Dear colleague,

Inside a lossless window of a passive, causal, nonmagnetic material with positive permittivity, the refractive index n and the group index n_g obey

n_g ≥ max(n, 1/n).

I derive this for you from five premises, show that no larger lower bound can be written in terms of n alone, and then evaluate both sides for a model of a silicon nitride core material at 1550 nm.

1. Premises and conventions

I use SI units and write a monochromatic field as the real part of a complex amplitude times exp(−iωt). The vacuum wavelength is λ = 2πc/ω. The relative permittivity is ε = ε′ + iε″, where the primes mark the real and imaginary parts; derivatives are written out. A star denotes the complex conjugate. Both n and n_g refer to plane waves in the homogeneous material.

Premise I (the medium). The material is linear, homogeneous and isotropic, and its properties do not change in time. The polarization at a point is determined by the electric field at that same point. The material is nonmagnetic, so its permeability is μ₀.

Premise II (causality). The polarization P at time t is determined by the field E at earlier times:

P(t) = ε₀ ∫₀^∞ G(τ) E(t − τ) dτ,   (1)

with a real response function G.

Premise III (regularity). G is continuously differentiable for τ ≥ 0, and both |G| and |dG/dτ| have finite integrals from 0 to ∞. Thus the response contains no instantaneous part, and it dies away at long times.

Inserting a field proportional to exp(−iωt) in (1) gives the susceptibility

χ(ω) = ε(ω) − 1 = ∫₀^∞ G(τ) exp(iωτ) dτ.   (2)

Premise IV (passivity). At no frequency does the material deliver net energy to the field. For E = E₀ cos ωt, equation (2) gives P = ε₀E₀[(ε′ − 1) cos ωt + ε″ sin ωt]. The power absorbed per unit volume is E dP/dt, and its average over a period is ½ε₀ωε″E₀². Passivity therefore means

ε″(ω) ≥ 0 for all ω > 0.   (3)

Premise V (the window). There is an interval ω₋ < ω < ω₊ of positive frequencies throughout which ε″ = 0. The working frequency lies inside this interval, and ε is positive there.

2. From causality to analyticity

Replace ω in (2) by a complex frequency ζ with Im ζ ≥ 0. Because the integral runs over τ ≥ 0, the factor exp(iζτ) has modulus at most 1. The integral therefore converges uniformly, and χ(ζ) is continuous in the closed upper half-plane. For Im ζ > 0 that factor decays exponentially with τ, so we may differentiate under the integral with respect to ζ. Hence χ is analytic in the open upper half-plane.

Next we need the behavior of χ at large |ζ|. Since G and its derivative are both integrable, G tends to zero as τ → ∞. One integration by parts gives

χ(ζ) = (i/ζ) [G(0) + ∫₀^∞ (dG/dτ) exp(iζτ) dτ].

The modulus of the bracket is at most C = |G(0)| + ∫₀^∞ |dG/dτ| dτ, which is finite by Premise III. Thus

|χ(ζ)| ≤ C/|ζ| for Im ζ ≥ 0, ζ ≠ 0.   (4)

Finally, G is real, so conjugating (2) at a real frequency Ω gives χ(−Ω) = χ(Ω)*. In particular, ε″ is an odd function of Ω.

3. The Kramers-Kronig relation inside the window

Fix ζ with Im ζ > 0 and apply Cauchy's integral formula to χ on a contour made of the real axis from −R to R and a semicircle of radius R > |ζ| in the upper half-plane. By (4), the integral of χ(Ω)/(Ω − ζ) over the semicircle has modulus at most πC/(R − |ζ|), which vanishes as R → ∞. What remains is

χ(ζ) = (1/(2πi)) ∫ χ(Ω)/(Ω − ζ) dΩ,   (5)

with the integral taken over the whole real axis.

The point ζ* lies outside the contour, so the same integral with ζ* in place of ζ is zero by Cauchy's theorem. The complex conjugate of that statement reads

0 = ∫ χ(Ω)*/(Ω − ζ) dΩ.   (6)

Divide (6) by 2πi and subtract it from (5). Since χ − χ* = 2iε″ on the real axis, the result is

χ(ζ) = (1/π) ∫ ε″(Ω)/(Ω − ζ) dΩ.   (7)

Now fold the negative half of the axis onto the positive half. Because ε″ is odd, the kernel becomes 1/(Ω − ζ) + 1/(Ω + ζ) = [2/(Ω² − ζ²)] Ω. I collect the factors in an absorption weight

w(Ω) = (2/π) Ω ε″(Ω), Ω > 0,   (8)

so that χ(ζ) = ∫₀^∞ w(Ω)/(Ω² − ζ²) dΩ. The weight has three properties that we shall use. It is nonnegative, by (3). It is continuous and no larger than (2/π)C, by the continuity of χ and by (4). It vanishes throughout the window, by Premise V.

Let ζ approach a real frequency ω inside the window. Wherever w differs from zero, Ω stays a finite distance from ω, so the denominator does not vanish. At large Ω the integrand is bounded by a constant times 1/Ω². The dominated convergence theorem then lets us take the limit under the integral, while the left side tends to χ(ω) by continuity. We obtain

ε(ω) = 1 + ∫₀^∞ w(Ω)/(Ω² − ω²) dΩ.   (9)

This is the Kramers-Kronig relation for a frequency in the window. It is an ordinary integral, with no principal value, because the window removes the neighborhood of Ω = ω. Absorption above the window raises ε(ω), since there Ω² − ω² is positive, and absorption below the window lowers it.

Each derivative of the integrand with respect to ω is again bounded where w is nonzero and falls at least as fast as 1/Ω⁴, uniformly for ω in any closed interval inside the window. We may therefore differentiate (9) under the integral as often as we wish, and ε is a smooth real function in the window.

4. The group index and the delay of a pulse

For a transverse plane wave proportional to exp(ikz − iωt), Maxwell's curl equations with permeability μ₀ give kE = ωμ₀H and kH = ωε₀εE, where H is the magnetic field amplitude. Eliminating H gives k² = εω²/c². Where ε is real and positive, the wave that carries energy toward positive z has

k = nω/c, with n = √ε > 0.

I define the group index by

n_g = c dk/dω = n + ω dn/dω = n − λ dn/dλ,   (10)

where the last form follows from ω d/dω = −λ d/dλ.

To connect (10) with a delay, take a pulse whose smooth spectrum S(ω) vanishes outside a closed interval of the window on which ε > 0. Its complex field is

u(z, t) = ∫ S(ω) exp(ikz − iωt) dω,

and I define its arrival time at z as T(z) = ∫ t |u|² dt / ∫ |u|² dt. An integration by parts shows that multiplying u by t amounts to applying −i d/dω to S exp(ikz). This produces (−i dS/dω + zS dk/dω) exp(ikz). Since k is real, Parseval's theorem gives

T(z) = ∫ S* (−i dS/dω + zS dk/dω) dω / ∫ |S|² dω.

The first term does not depend on z. The delay over a length L is therefore

T(L) − T(0) = (L/c) ∫ n_g |S|² dω / ∫ |S|² dω.   (11)

So the delay is L/c times the average of n_g over the power spectrum, and it tends to n_g L/c as the spectrum narrows about the working frequency.

To use (9), we need n_g in terms of ε. Differentiating n² = ε gives 2n dn/dω = dε/dω. Multiplying (10) by n then yields

n n_g = ε + (ω/2) dε/dω.   (12)

5. The two inequalities

The derivative of 1/(Ω² − ω²) with respect to ω is 2ω/(Ω² − ω²)². Differentiating (9) thus gives

(ω/2) dε/dω = A, with A = ∫₀^∞ w(Ω) ω²/(Ω² − ω²)² dΩ.   (13)

The denominator is now a square, so absorption below the window and absorption above it contribute with the same sign. Since w ≥ 0, we have A ≥ 0.

Define a second integral, with Ω² in place of ω² in the numerator:

B = ∫₀^∞ w(Ω) Ω²/(Ω² − ω²)² dΩ.   (14)

It converges because w is bounded and the remaining factor falls as 1/Ω². Its integrand is nonnegative too, so B ≥ 0.

In the difference B − A the numerator is Ω² − ω², which cancels one power of the denominator. What is left is the integral in (9):

B − A = ε − 1.   (15)

Equations (12) and (13) give n n_g = ε + A, and (15) turns ε + A into 1 + B. Hence

n n_g = n² + A = 1 + B.   (16)

Premise V makes n real and positive, so we may divide by it:

n_g = n + A/n and n_g = 1/n + B/n.   (17)

The first form gives n_g ≥ n, because A ≥ 0. The second gives n_g ≥ 1/n, because B ≥ 0. Both hold at the same frequency, and so, under Premises I to V,

n_g ≥ max(n, 1/n).   (18)

Where n > 1 the first member is the larger, and the bound reads n_g ≥ n. Where 0 < n < 1 the second is the larger, and it reads n_g ≥ 1/n.

The kernels in (13) and (14) are strictly positive, and w is continuous and nonnegative. If either A or B vanishes, w must therefore vanish at every frequency, and (9) reduces to the vacuum value ε = 1. For a material that absorbs at any frequency at all, the inequality (18) is strict.

6. Consequences for your measurements

One of the numbers n and 1/n is at least 1, so (18) implies n_g ≥ 1. The group velocity c/n_g exceeds neither c nor the phase velocity c/n. By (11), a pulse of the kind described in section 4 needs at least the time L/c to cross a length L of the material.

By the last form of (10), n_g ≥ n is the same as dn/dλ ≤ 0. The index cannot rise with wavelength inside the window.

You can also test the two inequalities without differentiating your data. Equations (13) and (15) give

dε/dω = (2/ω)A ≥ 0,

d[ω²(ε − 1)]/dω = 2ω(ε − 1 + A) = 2ωB ≥ 0.

Take a shorter wavelength λ_s and a longer wavelength λ_l in the same window, with ε positive at both and with indices n_s and n_l. Integrating the two derivatives between the corresponding frequencies gives

n_s ≥ n_l and (n_s² − 1)/λ_s² ≥ (n_l² − 1)/λ_l².   (19)

A material whose indices violate either relation violates at least one of the premises.

7. A family of media that satisfies the premises

To examine how closely (18) can be approached, and to have a model to evaluate, I construct media out of absorption bands. A band extends from Ω = a to Ω = b, with 0 < a < b, and has a peak height η > 0. Put

m = (b² + a²)/2, Δ = (b² − a²)/2, y = (Ω² − m)/Δ,

so that y runs from −1 to 1 across the band. For positive Ω, let

ε″(Ω) = η(1 − y²) inside the band, and ε″(Ω) = 0 outside it.   (20)

This absorption is nonnegative, as Premise IV requires. The causal response function that belongs to it is

G(τ) = (2/π) ∫₀^∞ ε″(Ω) sin(Ωτ) dΩ for τ ≥ 0,

because the imaginary part of (2) is the sine transform of G, and Fourier's inversion theorem returns (20).

Within the band, ε″ is a polynomial in Ω that vanishes at both edges. Two integrations by parts therefore show that G falls at least as fast as 1/τ². The same argument applies to dG/dτ, whose integrand contains Ωε″ and cos(Ωτ). Both functions are continuous and bounded, so Premise III holds. A sum of such bands satisfies these premises as well, and each gap between bands is a lossless window.

For a frequency ω outside the band, define p = (m − ω²)/Δ. Then p > 1 if the band lies above ω, and p < −1 if it lies below. Since Ω dΩ = (Δ/2) dy, we have

w dΩ = (ηΔ/π)(1 − y²) dy and Ω² − ω² = Δ(y + p).

By (9) and (13), the band contributes to ε − 1 and to A the amounts

χ_band = (η/π) F(p) and A_band = (η/π)(ω²/Δ) J(p),   (21)

where F(p) is the integral of (1 − y²)/(y + p), and J(p) that of (1 − y²)/(y + p)², over −1 ≤ y ≤ 1.

To find F, write 1 − y² = (1 − p²) − (y − p)(y + p). After division by y + p, the first term integrates to a logarithm and the second to 2p. To find J, note that differentiation under the integral gives J = −dF/dp. The results are

F(p) = 2p + (1 − p²) ln[(p + 1)/(p − 1)],   (22)

J(p) = 2p ln[(p + 1)/(p − 1)] − 4.   (23)

The argument of the logarithm is positive for both p > 1 and p < −1. From their defining integrals, F has the sign of p, while J is positive on both sides.

8. No larger bound in terms of n alone exists

Prescribe a frequency ω and an index n > 1. Place a single band above ω, and choose η so that χ_band = n² − 1. This is possible because F is positive there. Across the band Ω ≥ a, so the integrand of (13) is at most ω²/(a² − ω²) times the integrand of (9). It follows that A ≤ (n² − 1) ω²/(a² − ω²), and (17) gives

0 ≤ n_g − n ≤ (n − 1/n) ω²/(a² − ω²).   (24)

Move the band to higher frequencies, readjusting η to keep n fixed. The right side tends to zero as a → ∞, so n_g comes arbitrarily close to n.

Now prescribe 0 < n < 1. Place a single band below ω, where F is negative, and again choose η so that χ_band = n² − 1. Equation (9) becomes 1 − n² = ∫ w/(ω² − Ω²) dΩ, with a nonnegative integrand. Across the band Ω ≤ b, so the integrand of (14) is at most b²/(ω² − b²) times this one. It follows that B ≤ (1 − n²) b²/(ω² − b²), and (17) gives

0 ≤ n_g − 1/n ≤ (1/n − n) b²/(ω² − b²).   (25)

The right side tends to zero as b → 0 at fixed n, so n_g comes arbitrarily close to 1/n.

For n = 1 the vacuum attains the bound. Thus, for every positive n, max(n, 1/n) is the greatest lower bound on n_g among the media that satisfy the premises.

9. A model of silicon nitride at 1550 nm

For the illustration I let a dielectric with two bands of the form (20) stand for the silicon nitride of your waveguide core. All six band parameters are assumed round values, so the results belong to this model and are not measured properties of silicon nitride.

Band 1 represents vibrational absorption. I assume that it extends from ħa₁ = 0.08 eV to ħb₁ = 0.14 eV, with peak height η₁ = 10. Band 2 represents electronic absorption. I assume that it extends from ħa₂ = 5 eV to ħb₂ = 15 eV, with peak height η₂ = 7.5.

At λ = 1550 nm the photon energy is ħω = 2πħc/λ = 0.7999 eV, which lies in the window between the two bands. The quantities p and ω²/Δ are ratios of squared frequencies, so we may compute them from squared photon energies. Equations (21) to (23) give

Band 1: p₁ = −94.98, χ₁ = -0.0447, A₁ = 0.0456.

Band 2: p₂ = 1.244, χ₂ = 3.0408, A₂ = 0.0233.

The bands contribute to the permittivity with opposite signs, and

ε = 1 + χ₁ + χ₂ = 3.9961.

This is positive, so Premise V is met. The index is n = 1.9990, and its reciprocal is 1/n = 0.5002. Since n > 1, the bound (18) requires n_g ≥ 1.9990.

The two contributions to A add, giving A = A₁ + A₂ = 0.0689, and (15) gives B = 3.0649. From (17), the group index of the model is

n_g = n + A/n = 2.0335.

It exceeds n by A/n = 0.0345 and exceeds 1/n by B/n = 1.5332. Although band 1 lowers the index and changes ε by less than band 2 does, it supplies the larger part of the excess n_g − n, namely 66 percent.

The bound (18) applies wherever ε > 0 in the window, so I also plot n_g, n and 1/n from (9) and (17) against λ, with the six band parameters held fixed. Far from both bands, as at 1550 nm, n_g lies only slightly above n, while toward either band it rises well above n. The index falls steadily with wavelength and drops below 1 near band 1, where 1/n takes over as the bound and n_g stays far above both.

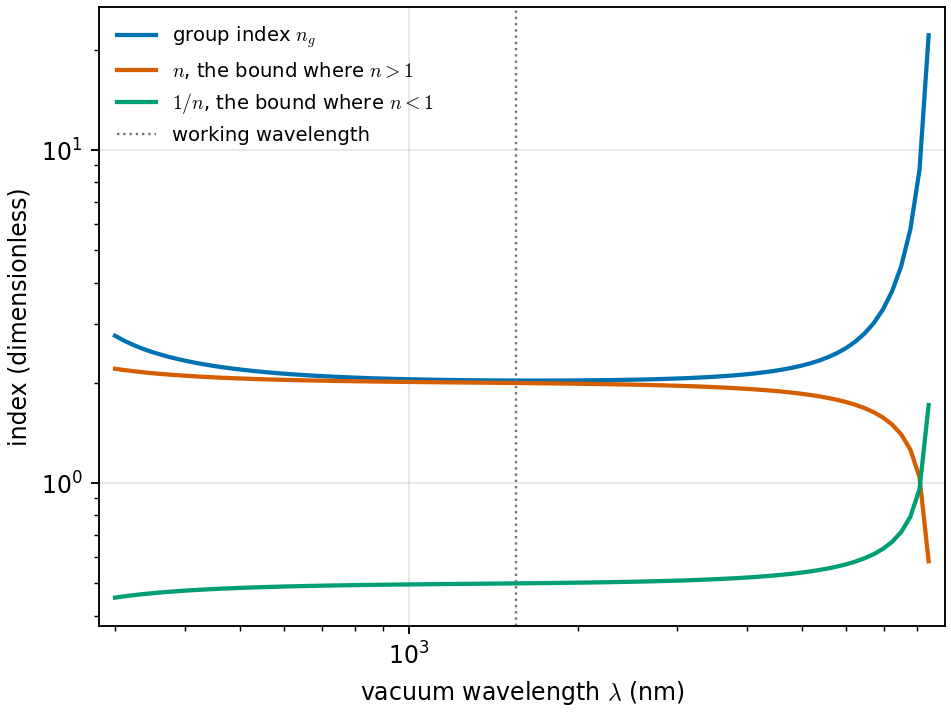

For a path of L = 10 mm through this material, your knowledge of n alone guarantees a group delay of at least nL/c = 66.68 ps. The model's group delay is n_g L/c = 67.83 ps, which lies 1.15 ps above that causal limit.